POLAR KERR SIGNAL OF AN ULTRATHIN MAGNETIC FILM: SOLUTION KEY

QUESTION

A magnetic film of thickness d lies on a semi-infinite nonmagnetic substrate of complex refractive index nₛ. Light of vacuum wavelength λ falls on it at normal incidence from a transparent medium of index n₀. The film is magnetised along its normal and has the circular permittivities e + g and e − g.

(a) Reduce the problem to two scalar problems.
(b) Find the reflection coefficient of each circular component for any d.
(c) Expand it to first order in d.
(d) Derive the complex Kerr angle Θ to first order in d, and show that e drops out.
(e) Relate Θ to the rotation and the ellipticity.
(f) Evaluate Θ for a ferromagnetic metal film of 2 nm on a thick metal at 550 nm.

PREMISES AND CONVENTIONS

1. Fields vary as exp(−iωt), and k = ω/c = 2π/λ. An absorbing medium then has an index with positive imaginary part.

2. The z axis points into the sample. The incidence medium fills z < 0, the film 0 < z < d, the substrate z > d. The relative permeability is 1 everywhere.

3. In the film the x and y components of the relative permittivity form the block

   ( e   −ig )
   ( ig    e )

and the z axis is decoupled from them, with ε_zz ≠ 0. The numbers e and g may be complex and do not depend on d.

4. The substrate carries only the wave exp(iknₛz), which travels or decays away from the film. Also nₛ² ≠ n₀².

5. The incident field is linearly polarised along x. The Kerr angle is defined in the fixed axes x and y as Θ = E_y/E_x of the reflected wave.

SOLUTION

(a) Circular components

At normal incidence the fields depend on z alone. The z component of curl H is then zero, so D_z = 0 and, with ε_zz ≠ 0, E_z = 0. Maxwell's equations for the transverse field become

   E″ + k² ε E = 0,

where ε is the 2 × 2 block above. Apply this block to the vectors

   u₊ = (x̂ + iŷ)/√2,   u₋ = (x̂ − iŷ)/√2.

For u₊ the first row gives e − ig·i = e + g, and the second gives ig + ie = i(e + g). So u₊ is an eigenvector with eigenvalue ε₊ = e + g. Replacing i by −i in the vector gives ε₋ = e − g for u₋.

The two outer media are isotropic and do not mix u₊ and u₋ either. Continuity of the tangential E and H means continuity of E and E′, because H is proportional to ẑ × E′ with the same factor in all three media. Each circular component therefore obeys its own scalar problem, with ε = ε₊ or ε = ε₋ in the film.

(b) Reflection coefficient for any thickness

Write N = √ε and δ = kNd. Let T be the field at z = d. The substrate wave requires E′(d) = iknₛT. The film solution with these two values is

   E(z) = T { cos[kN(z − d)] + i(nₛ/N) sin[kN(z − d)] }.

Define Y = E′(0)/[ikE(0)]. Inserting z = 0 gives

   Y = [nₛ cos δ − iN sin δ] / [cos δ − i(nₛ/N) sin δ].   (1)

This expression is even in N, so either square root may be used.

For z < 0 the field is A[exp(ikn₀z) + r exp(−ikn₀z)]. Hence Y = n₀(1 − r)/(1 + r), and solving for r gives

   r = (n₀ − Y)/(n₀ + Y).   (2)

(c) Expansion in the thickness

Let d → 0 with all other quantities fixed. Then

   cos δ = 1 + O(d²),
   N sin δ = kεd + O(d³),
   (sin δ)/N = kd + O(d³).

Equation (1) becomes

   Y = (nₛ − ikεd)/(1 − iknₛd) + O(d²)
     = nₛ − ikd(ε − nₛ²) + O(d²).

From (2), dr/dY = −2n₀/(n₀ + Y)². Evaluating this at Y = nₛ and multiplying by the change of Y gives

   r = r₀ + 2i n₀kd(ε − nₛ²)/(n₀ + nₛ)² + O(d²),   (3)

   r₀ = (n₀ − nₛ)/(n₀ + nₛ).

(d) Complex Kerr angle

The incident unit vector is x̂ = (u₊ + u₋)/√2. Reflection multiplies u₊ by r₊ and u₋ by r₋, so the reflected field is proportional to

   (r₊u₊ + r₋u₋)/√2 = x̂ (r₊ + r₋)/2 + ŷ i(r₊ − r₋)/2.

Therefore

   Θ = i(r₊ − r₋)/(r₊ + r₋).   (4)

Equation (3) with ε₊ − ε₋ = 2g gives

   r₊ − r₋ = 4i n₀kdg/(n₀ + nₛ)² + O(d²),
   r₊ + r₋ = 2r₀ + O(d).

Since nₛ² ≠ n₀², r₀ is finite and nonzero, and the quotient can be expanded:

   Θ = i · 4i n₀kdg/(n₀ + nₛ)² · (n₀ + nₛ)/[2(n₀ − nₛ)] + O(d²)
     = −2n₀kdg/(n₀² − nₛ²) + O(d²).

With k = 2π/λ the result is

   Θ = 4π n₀ d g / [λ(nₛ² − n₀²)] + O(d²),   (5)

and its magnitude to first order in d is

   |Θ| = 4π n₀ d |g| / (λ |nₛ² − n₀²|).   (6)

Why e drops out: in (3) it shifts r₊ and r₋ by the same amount, so it cancels in the first-order difference. In the sum it appears at order d, and there it multiplies a numerator that is itself of order d. Its effect on Θ thus begins at order d².

Replacing g by −g exchanges r₊ and r₋ and reverses the sign of (4). The remainder in (5) is therefore odd in g, like the leading term.

(e) Rotation and ellipticity

Write Θ = θ + iη with θ and η real, and choose the origin of time so that the reflected E_x is cos ωt in units of its amplitude. Then

   E_y = Re[Θ exp(−iωt)] = θ cos ωt + η sin ωt.

Turn the axes by the angle θ from x towards y. To first order in Θ the new components are

   E_x′ = cos ωt,
   E_y′ = E_y − θE_x = η sin ωt.

The major axis of the ellipse is thus turned by θ = Re Θ, and the signed ratio of minor to major axis is η = Im Θ. Equation (6) gives √(θ² + η²), which combines both.

(f) Numerical illustration

The geometry is that of a nickel film on thick copper. The optical constants are assumed parameters of a model, so the results belong to the model and not to these two metals.

Given: d = 2 nm, λ = 550 nm, n₀ = 1.
Assumed substrate index: nₛ = 1.0 + 2.6i.
Assumed magneto-optical term: g = 0.10 + 0.05i.

The factors of (6) are

   4πn₀d/λ = 0.0457,
   |g| = 0.112,
   |nₛ² − n₀²| = 8.53.

Hence

   |Θ| = 0.599 mrad = 0.0343°.

Equation (5) also supplies the two parts:

   θ = −0.261 mrad,
   η = −0.539 mrad.

The negative θ means that the major axis turns from +x towards −y.

The magnitude |Θ| falls steadily as the imaginary part of nₛ grows, while the rotation θ changes sign at Im nₛ = 1.0 and the ellipticity η stays negative. The curves show the first-order result (5) and its magnitude (6) for d = 2 nm, λ = 550 nm, n₀ = 1, Re nₛ = 1.0 and g = 0.10 + 0.05i, all held fixed.

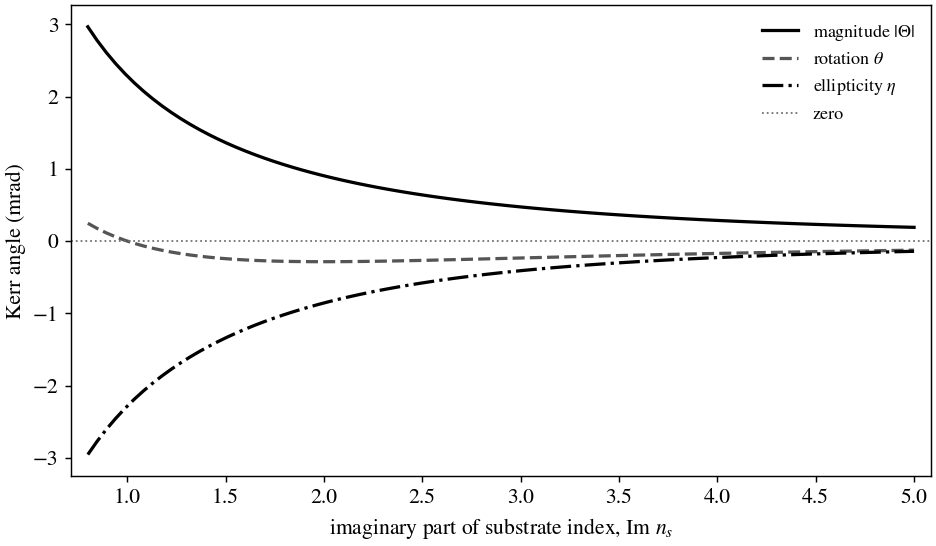

Answer: |Θ| = 4πn₀d|g|/(λ|nₛ² − n₀²|) to first order in d, which is 0.599 mrad for the model film.